Appendix: Element potentials and the response of a hot N–O process gas

1. The result

A closed system is held at temperature T and pressure p. Species i contains a_ki atoms of element k, and the system contains b_k moles of atoms k in all, so that Σ_i a_ki n_i = b_k. The gas is ideal, with

μ_i = μ_i° + RT ln(x_i p/p0),

where x_i is the mole fraction in the gas and μ_i° refers to T and the standard pressure p0. Condensed phases are pure, with μ_j = μ_j°, their dependence on pressure being left out.

Equilibrium is the minimum of G = Σ_i n_i μ_i under the atom balances. At fixed T and p the terms Σ_i n_i dμ_i vanish, so ∂G/∂n_i = μ_i. With one multiplier λ_k per element, the minimum requires for each gas species

μ_i = Σ_k a_ki λ_k.

Each gas species that the elements present can form has n_i > 0, because μ_i → −∞ as x_i → 0. Solving for x_i gives

x_i = (p0/p) exp[(Σ_k a_ki λ_k − μ_i°)/RT].

A condensed phase j that is present obeys μ_j° = Σ_k a_kj λ_k. It is absent when μ_j° > Σ_k a_kj λ_k, since forming it would then raise G. Multiplying each μ_i by n_i and summing gives

G_min = Σ_k b_k λ_k.

The λ_k are the element potentials, in energy per mole of atoms. Since they are the multipliers of the balances, dG_min = Σ_k λ_k db_k at fixed T and p. Comparison with the differential of G_min = Σ_k b_k λ_k leaves

Σ_k b_k dλ_k = 0 (fixed T and p).

2. The setting

A process gas is fed as air, modelled as 1 mol of molecules with mole fractions 0.21 of O2 and 0.79 of N2. It equilibrates at 3000 K and 1 bar to N2, O2, NO, O and N; p0 is 1 bar. The zero of energy of each element is set by μ°(N2) = μ°(O2) = 0. The other standard potentials are assumed parameters of the model: 50 kJ/mol for NO, 55 kJ/mol for O and 280 kJ/mol for N.

With z_k = exp(λ_k/RT) and K_i = exp(−μ_i°/RT), the five fractions are

x_O2 = z_O² p0/p, x_N2 = z_N² p0/p, x_NO = K_NO z_O z_N p0/p,
x_O = K_O z_O p0/p, x_N = K_N z_N p0/p.

Two conditions fix z_O and z_N: the fractions sum to 1, and the ratio of O atoms to N atoms equals b_O/b_N. In the base state they give λ_O = −22.9 kJ/mol, λ_N = −3.60 kJ/mol and G_min = −15.3 kJ.

3. The question

One condition is changed at a time, at constant T. Predict the sign and size of the effect, first by reasoning and then by calculation.

(a) The pressure is lowered to 0.1 bar. What happens to the fractions of O and NO?
(b) The O2 fraction of the feed is raised to 0.5 at the original pressure. What happens to the fraction of NO, and where is it largest?
(c) A trace of a model metal M lies in the cell. Its oxide MO2 has an assumed μ° of −60 kJ/mol, with μ°(M) = 0. Which phase is present before and after the pressure change in (a)?

4. Reasoning

(a) The reasoning leaves out atomic N; the calculation keeps it. For any fixed set of amounts, G/RT is linear in ln p, with the total amount n as slope. The minimum over such linear functions is concave, so the equilibrium n cannot fall when p falls. Nor can it stay constant. Counting atoms gives x_O = 2 − b/n, with b = b_O + b_N, so x_O would stay constant too. The two atom balances and x_NO = K_NO √(x_N2 x_O2) would then fix all fractions, whereas x_O²/x_O2 = K_O² p0/p must change. Hence n and x_O rise.

The sums 2x_O2 + x_NO + x_O = b_O/n and 2x_N2 + x_NO = b_N/n shrink by one common factor. As x_O rises, 2x_O2 + x_NO falls as well. If x_NO did not fall, both x_O2 and x_N2 would fall, and their product would force x_NO down. So x_NO falls.

If x_O2 did not fall, x_NO would have to shrink by more than the common factor, and x_N2 by less. But then √(x_N2 x_O2), and with it x_NO, would also shrink by less, a contradiction. So x_O2 falls, and x_O = K_O √(x_O2 p0/p) grows by a factor below 3.16, the square root of the pressure ratio.

(b) G is convex in the amounts and the balances are linear, so G_min is convex in the b_k. Adding O at fixed b_N therefore cannot lower λ_O. Constant λ_O would mean constant λ_N, hence constant composition, against the changed atom ratio. So λ_O rises, and λ_N falls by dλ_N = −(b_O/b_N) dλ_O. At fixed T and p the fraction of NO follows the sum of the two potentials:

d ln x_NO = (1 − b_O/b_N) dλ_O/RT.

It rises while b_O < b_N, falls when b_O > b_N, and is largest at equal numbers of O and N atoms. The new feed lies at this maximum. For the size, putting the feed fractions in place of x_O2 and x_N2 in x_NO = K_NO √(x_N2 x_O2) estimates a growth by the factor 1.23.

(c) The trace is taken as too small to alter the gas, and M forms no gas species and no other compound. If metal is present, λ_M = 0, and the oxide is absent when μ°(MO2) > 2λ_O. Here 2λ_O = RT ln(x_O2 p/p0). By (a), x_O2 falls together with p, so 2λ_O drops by more than RT ln(10) = 57.4 kJ/mol. In the base state 2λ_O = −45.7 kJ/mol lies above μ°(MO2) by 14.3 kJ/mol. Metal is then excluded and the oxide is present. The drop exceeds this margin, so lowering the pressure replaces oxide by metal.

5. Calculation

Solving the two conditions again for each state gives these mole fractions:

Species | base state | lower pressure | richer feed
N2 | 0.749 | 0.723 | 0.453
O2 | 0.160 | 0.118 | 0.417
NO | 0.0466 | 0.0393 | 0.0586
O | 0.0441 | 0.120 | 0.0712
N | 1.15 × 10⁻⁵ | 3.58 × 10⁻⁵ | 8.97 × 10⁻⁶

(a) The fraction of O grows by the factor 2.71, below the bound. That of NO changes by the factor 0.843, a decrease. The total amount rises from 1.023 to 1.064 mol.

(b) The fraction of NO grows by the factor 1.26, against the estimate of 1.23. The potential λ_O rises by 12.0 kJ/mol, and λ_N changes by −6.28 kJ/mol.

How does the equilibrium fraction of NO depend on the O2 fraction of the feed? The plot shows the calculated fraction at 3000 K and 1 bar, together with the estimate from the feed fractions, matched to the calculation for air. Both curves rise to a maximum at equal numbers of O and N atoms and fall beyond it, and the calculated maximum is slightly higher than the estimated one.

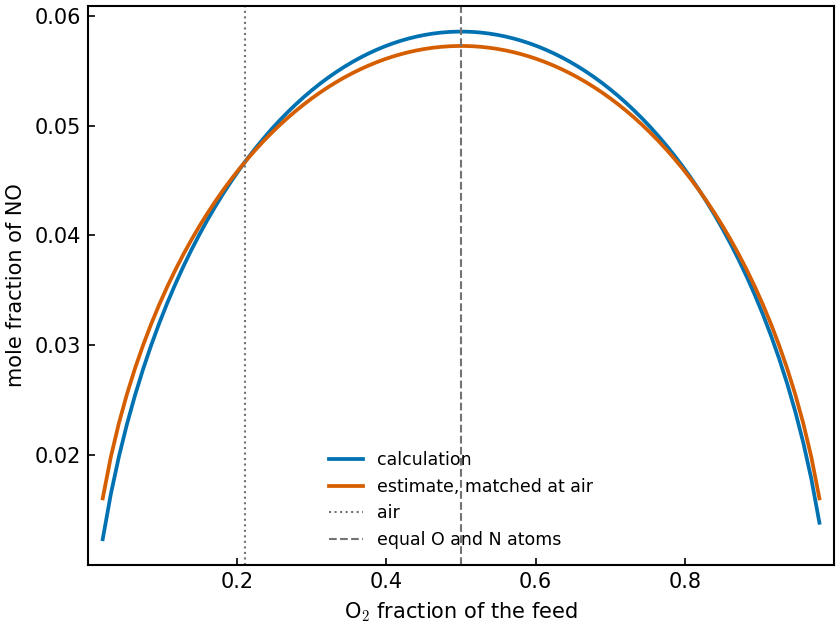

(c) At the lower pressure 2λ_O = −111 kJ/mol, which is below μ°(MO2): the metal is present and the oxide absent. The change occurs where 2λ_O = μ°(MO2). Inserting z_O = exp[μ°(MO2)/2RT] in the atom ratio gives z_N, and the sum of the fractions then gives p = 0.589 bar. Above this pressure the model predicts oxide, below it metal.